# Zone refining in vacuum: one pass with evaporation

A molten zone travelling along a silicon rod can lose a dissolved impurity by two routes: into the crystal that freezes behind it and into the vacuum around it. This guide derives the impurity profile that one pass leaves in the crystal. At each **Predict** prompt, cover the lines below it and write down your answer before reading on.

## 1. Premises and conventions

The rod has constant cross-section $A$ and total length $X$. A molten zone of constant length $L$ moves along it at constant speed $v$. The coordinate $x$ is the position of the freezing front, measured from the place where freezing begins. The zone therefore occupies the interval from $x$ to $x+L$, and the melting front lies at $x+L$. Concentrations are numbers of impurity atoms per unit volume.

The derivation uses these premises:

1. **Equal volumes.** Solid and melt have the same density, and the loss of silicon itself is set to zero. An advance $\Delta x$ then melts a volume $A\,\Delta x$ and freezes the same volume.
2. **Mixed melt.** The impurity concentration $C_L$ is uniform throughout the zone at each instant.
3. **Constant segregation coefficient.** The crystal forming at the front has concentration $C_s=kC_L$, with constant $k>0$.
4. **No movement in the solid.** Impurity atoms neither diffuse in the solid nor leave through its surface.
5. **First-order evaporation.** The free melt surface has constant area $S$. It loses $eSC_L$ impurity atoms per unit time, where the constant $e$ has the dimension of a speed. No evaporated atoms return.
6. **Uniform feed.** The unmelted rod has concentration $C_0$.
7. **Sudden start.** The first zone is formed from feed without loss, and travel begins at once. Hence $C_L(0)=C_0$.

These premises hold for $0\le x\le X-L$. At $x=X-L$ the melting front reaches the end of the rod and the supply of feed stops. The freezing of the final zone therefore obeys a different balance and lies outside the profile derived here.

## 2. Count the atoms during a small advance

Let the zone advance by $\Delta x$. This takes the time $\Delta t=\Delta x/v$.

> **Predict.** Which three processes change the number of impurity atoms in the zone, and which of them depend on $C_L$?

The melting front adds atoms from the feed:

$$
\Delta N_{\text{in}}=AC_0\,\Delta x .
$$

The freezing front removes atoms into the crystal. To first order in $\Delta x$,

$$
\Delta N_{\text{crystal}}=AkC_L\,\Delta x .
$$

The free surface removes atoms into the vacuum. To the same order,

$$
\Delta N_{\text{vapour}}=eSC_L\,\Delta t=\frac{eS}{v}C_L\,\Delta x .
$$

Both losses are proportional to $C_L$; the supply is independent of it.

The zone has constant volume $AL$, so its impurity content is $ALC_L$. The change in that content equals the supply minus the two losses:

$$
AL\,\Delta C_L=AC_0\,\Delta x-AkC_L\,\Delta x-\frac{eS}{v}C_L\,\Delta x .
$$

Divide by $A\,\Delta x$ and let $\Delta x$ tend to zero:

$$
L\frac{dC_L}{dx}=C_0-\left(k+\frac{eS}{vA}\right)C_L .
$$

> **Predict.** What dimension must the evaporation term in the bracket have?

It is added to the dimensionless $k$, so it must be dimensionless. Indeed, $eS$ and $vA$ are both volumes per unit time. Define

$$
b=\frac{eS}{vA},\qquad g=k+b .
$$

Here $b$ compares evaporation with travel, and $g$ measures the combined strength of the two losses. The balance becomes

$$
L\frac{dC_L}{dx}=C_0-gC_L .
$$

## 3. Solve for the melt concentration

> **Predict.** At which melt concentration would supply and loss cancel?

Setting the derivative to zero gives $C_L=C_0/g$. This is the steady concentration. The starting value is $C_0$, so the zone starts in the steady state when $g=1$. For any other $g$ the approach to it must be calculated.

Move the loss term to the left and divide by $L$:

$$
\frac{dC_L}{dx}+\frac{g}{L}C_L=\frac{C_0}{L}.
$$

> **Predict.** Which factor turns the left side into the derivative of one product?

The factor is $e^{gx/L}$, where the $e$ carrying an exponent is the base of natural logarithms. Its derivative is $(g/L)e^{gx/L}$, so the product rule gives

$$
\frac{d}{dx}\left[C_Le^{gx/L}\right]=\frac{C_0}{L}e^{gx/L}.
$$

Integrate from the start to $x$, using $y$ as the integration variable:

$$
C_L(x)e^{gx/L}-C_L(0)=\frac{C_0}{L}\int_0^x e^{gy/L}\,dy
=\frac{C_0}{g}\left(e^{gx/L}-1\right).
$$

Insert $C_L(0)=C_0$ and multiply by $e^{-gx/L}$:

$$
\frac{C_L(x)}{C_0}=\frac1g+\left(1-\frac1g\right)e^{-gx/L}.
$$

At $x=0$ the right side is 1, as the starting condition requires. As $x/L$ grows, the exponential tends to zero and the steady value $1/g$ remains.

## 4. Pass from melt to crystal

> **Predict.** Does the evaporation term have to be subtracted again when the crystal concentration is calculated?

No. Evaporation has already acted on $C_L$ through the balance. Premise 3 converts the melt concentration at the moment of freezing into the crystal concentration, and premise 4 preserves that value afterwards. Multiplication by $k$ therefore gives

$$
\boxed{
\frac{C_s(x)}{C_0}=\frac{k}{k+b}
+k\left(1-\frac{1}{k+b}\right)e^{-(k+b)x/L},
\qquad 0\le x\le X-L
}
$$

with $b=eS/(vA)$. This is the single-pass profile before the final zone freezes.

## 5. Read the profile

### The two ends

The first crystal has $C_s(0)=kC_0$, whatever the value of $b$. Evaporation has had no time to act under premise 7. For large $x/L$, the profile approaches the plateau

$$
\frac{C_s}{C_0}\longrightarrow\frac{k}{k+b}.
$$

### Rising or falling?

> **Predict.** An impurity with $k<1$ is rejected by the crystal. Must its concentration rise along the crystal?

Differentiate the profile:

$$
\frac{d}{dx}\frac{C_s}{C_0}
=\frac{k(1-g)}{L}e^{-gx/L}.
$$

The exponential is positive, so the sign is that of $1-g$ at every position. There are three cases:

- If $k+b<1$, the crystal concentration rises.
- If $k+b=1$, it stays at $kC_0$.
- If $k+b>1$, it falls.

Thus an impurity with $k<1$ can have a falling profile. The condition is $b>1-k$: evaporation must remove more than the surplus that segregation alone would leave in the initial melt.

### Without evaporation

Set $b=0$. The plateau becomes 1, and the coefficient of the exponential becomes $k(1-1/k)=-(1-k)$. Hence

$$
\frac{C_s}{C_0}=1-(1-k)e^{-kx/L}.
$$

For $k<1$, this profile rises from $k$ towards 1.

### More evaporation at the same position

> **Predict.** At fixed $k$ and fixed $x>0$, can a larger $b$ ever make the crystal less pure?

The answer is easiest to see after rewriting the melt solution. Put $u=x/L$ and use

$$
\frac{1-e^{-gu}}{g}=\int_0^u e^{-gs}\,ds .
$$

Then

$$
\frac{C_s}{C_0}=k\left[e^{-gu}+\int_0^u e^{-gs}\,ds\right].
$$

For $u>0$, the first term falls as $g$ rises. The integrand also falls for every $s>0$. Since $g=k+b$, a larger $b$ lowers $C_s$ at every $x>0$.

### How far does the start-up region extend?

Divide the profile by its plateau and subtract 1. The relative deviation is

$$
\frac{C_s(x)}{C_0k/g}-1=(g-1)e^{-gx/L}.
$$

For $g>1$ and a chosen deviation $\delta$ with $0<\delta<g-1$, the position at which that deviation is reached is

$$
x_\delta=\frac Lg\ln\frac{g-1}{\delta}.
$$

## 6. Audit every impurity atom

A second count checks the solution over a finite length of travel. By position $x$, the zone has taken in feed from a total length $x+L$: the initial zone of length $L$ and the additional length $x$. The supplied number of atoms is therefore $AC_0(x+L)$.

> **Predict.** What is the ratio of evaporated atoms to atoms stored in the crystal?

During each small advance, the two losses have the ratio $b:k$. This ratio is constant, so the accumulated losses have it too. Define the length

$$
J(x)=\int_0^x\frac{C_L(y)}{C_0}\,dy
=\frac xg+\left(1-\frac1g\right)\frac Lg\left(1-e^{-gx/L}\right).
$$

The crystal then contains $AC_0kJ$ atoms, and $AC_0bJ$ atoms have evaporated. Their sum is

$$
AC_0gJ=AC_0\left[x+L\left(1-\frac1g\right)\left(1-e^{-gx/L}\right)\right].
$$

The zone still contains

$$
ALC_L=AC_0L\left[\frac1g+\left(1-\frac1g\right)e^{-gx/L}\right].
$$

When the two expressions are added, the exponential terms cancel. The remaining terms are

$$
AC_0\left[x+L\left(1-\frac1g\right)+\frac Lg\right]=AC_0(x+L).
$$

Every supplied atom is accounted for. The same integral gives the mean concentration of the crystal grown up to $x>0$:

$$
\frac{\overline{C_s}}{C_0}=\frac{kJ(x)}{x}.
$$

## 7. Choose the travel speed

> **Predict.** With $k$, $e$, $S$ and $A$ held fixed, does slower travel lower the plateau?

Insert the definition of $b$ into the plateau and multiply numerator and denominator by $v$:

$$
r=\frac{k}{k+b}=\frac{kv}{kv+eS/A}.
$$

Its derivative with respect to speed is

$$
\frac{dr}{dv}=\frac{k\,eS/A}{(kv+eS/A)^2}>0
$$

for $e>0$. Slower travel therefore lowers the plateau. For a desired plateau ratio $0<r<1$, solve first for $b$:

$$
b=\frac{k(1-r)}{r}.
$$

The definition $b=eS/(vA)$ then gives the speed

$$
v=\frac{eS}{A}\,\frac{r}{k(1-r)}.
$$

For a cylindrical zone of diameter $D$, the free surface is the side wall. Thus $S=\pi DL$, $A=\pi D^2/4$, and

$$
b=\frac{4eL}{Dv}.
$$

## 8. Remove the start-up region by waiting

Now replace premise 7 by a stationary hold. The initial zone is formed with concentration $C_0$, then kept at constant length for a time $t$ before travel begins. During the hold both fronts are at rest, and the solid exchanges no impurity with the melt.

> **Predict.** Which terms of the atom balance remain during the hold?

No feed melts and no crystal freezes. Evaporation remains:

$$
AL\frac{dC_L}{dt}=-eSC_L .
$$

Separate the variables and integrate from $C_0$ to the concentration $C_i$ at the end of the hold:

$$
\frac{C_i}{C_0}=\exp\left(-\frac{eSt}{AL}\right)
=\exp\left(-\frac{bvt}{L}\right).
$$

Here $v$ is the speed used after the hold, and $b$ is calculated with that speed. The integration in Section 3 can be repeated with $C_L(0)=C_i$. It gives

$$
\frac{C_s}{C_0}=\frac kg+k\left(\frac{C_i}{C_0}-\frac1g\right)e^{-gx/L}.
$$

> **Predict.** What must $C_i$ be for the crystal to start on its plateau?

The bracket must vanish, so $C_i=C_0/g$. Equating this to the concentration after the hold gives

$$
t_h=\frac{L}{bv}\ln g .
$$

For $g>1$ this time is positive. For $g<1$ the required initial melt concentration exceeds $C_0$, so evaporation during a hold cannot produce it.

## 9. Numerical illustration: antimony removal from silicon

Consider a model float-zone pass in vacuum. The silicon rod has diameter 50 mm and length 420 mm. The cylindrical zone is 20 mm long and travels at 0.05 mm/s. The feed contains 10¹⁷ antimony atoms per cm³. The segregation coefficient is assumed to be $k=$ 0.02, and the evaporation coefficient is assumed to be $e=$ 0.5 mm/s. The results below belong to this model.

> **Predict.** Before calculating the whole profile, which one number tells you whether it rises or falls?

It is $g=k+b$. The cylinder formula gives

$$
b=\frac{4eL}{Dv},
$$

which equals 16. Thus $g$ is 16.02. It exceeds 1, so the antimony concentration falls along the crystal.

The plateau ratio $k/g$ is 0.00125, corresponding to 1.25 × 10¹⁴ atoms per cm³. The table applies the boxed profile and, for comparison, the same profile with $b=0$.

| Position $x$ (mm) | $C_s$ with evaporation (cm⁻³) | $C_s$ with $b=0$ (cm⁻³) |
|---:|---:|---:|
| 0 | 2.00 × 10¹⁵ | 2.00 × 10¹⁵ |
| 1 | 9.67 × 10¹⁴ | 2.10 × 10¹⁵ |
| 5 | 1.59 × 10¹⁴ | 2.49 × 10¹⁵ |
| 20 | 1.25 × 10¹⁴ | 3.94 × 10¹⁵ |
| 400 | 1.25 × 10¹⁴ | 3.43 × 10¹⁶ |

The last position is $X-L$, the end of the derived profile's range. Both columns start at the same value. With evaporation the concentration then falls; with $b=0$ it rises.

Position $x$ is varied along a logarithmic axis up to the end of the profile's range, with $k=$ 0.02, $L=$ 20 mm and $C_0=$ 10¹⁷ cm⁻³ held fixed; the two curves have $b=$ 16 and $b=0$. With evaporation the concentration settles on its plateau within the first zone length, whereas without it the concentration is still rising at the end of the range.

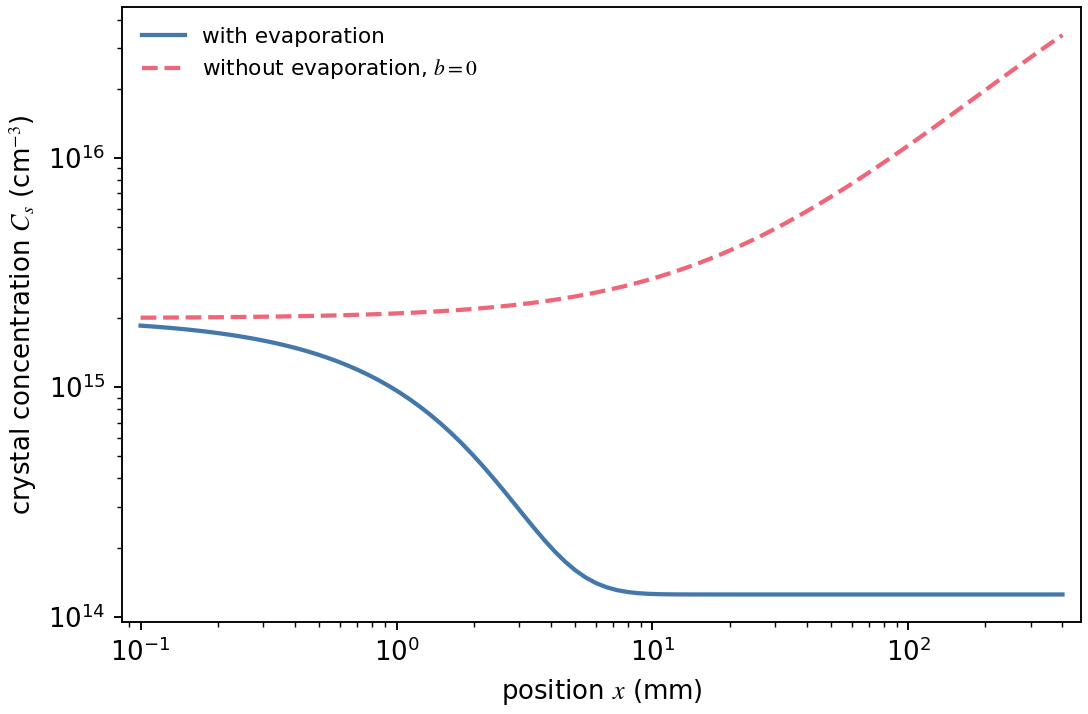

For a relative deviation $\delta=$ 0.01 from the plateau, the formula for $x_\delta$ gives 9.13 mm. A stationary hold of 69.3 s before travel would instead start the crystal on the plateau.

Finally, audit the pass without a hold at $x=X-L$. Of all antimony supplied to the zone, 99.58 % has evaporated, 0.12 % is in the crystal and 0.30 % remains in the melt. The mean crystal concentration up to this position is 1.31 × 10¹⁴ atoms per cm³. It lies above the plateau because it includes the more concentrated start-up region.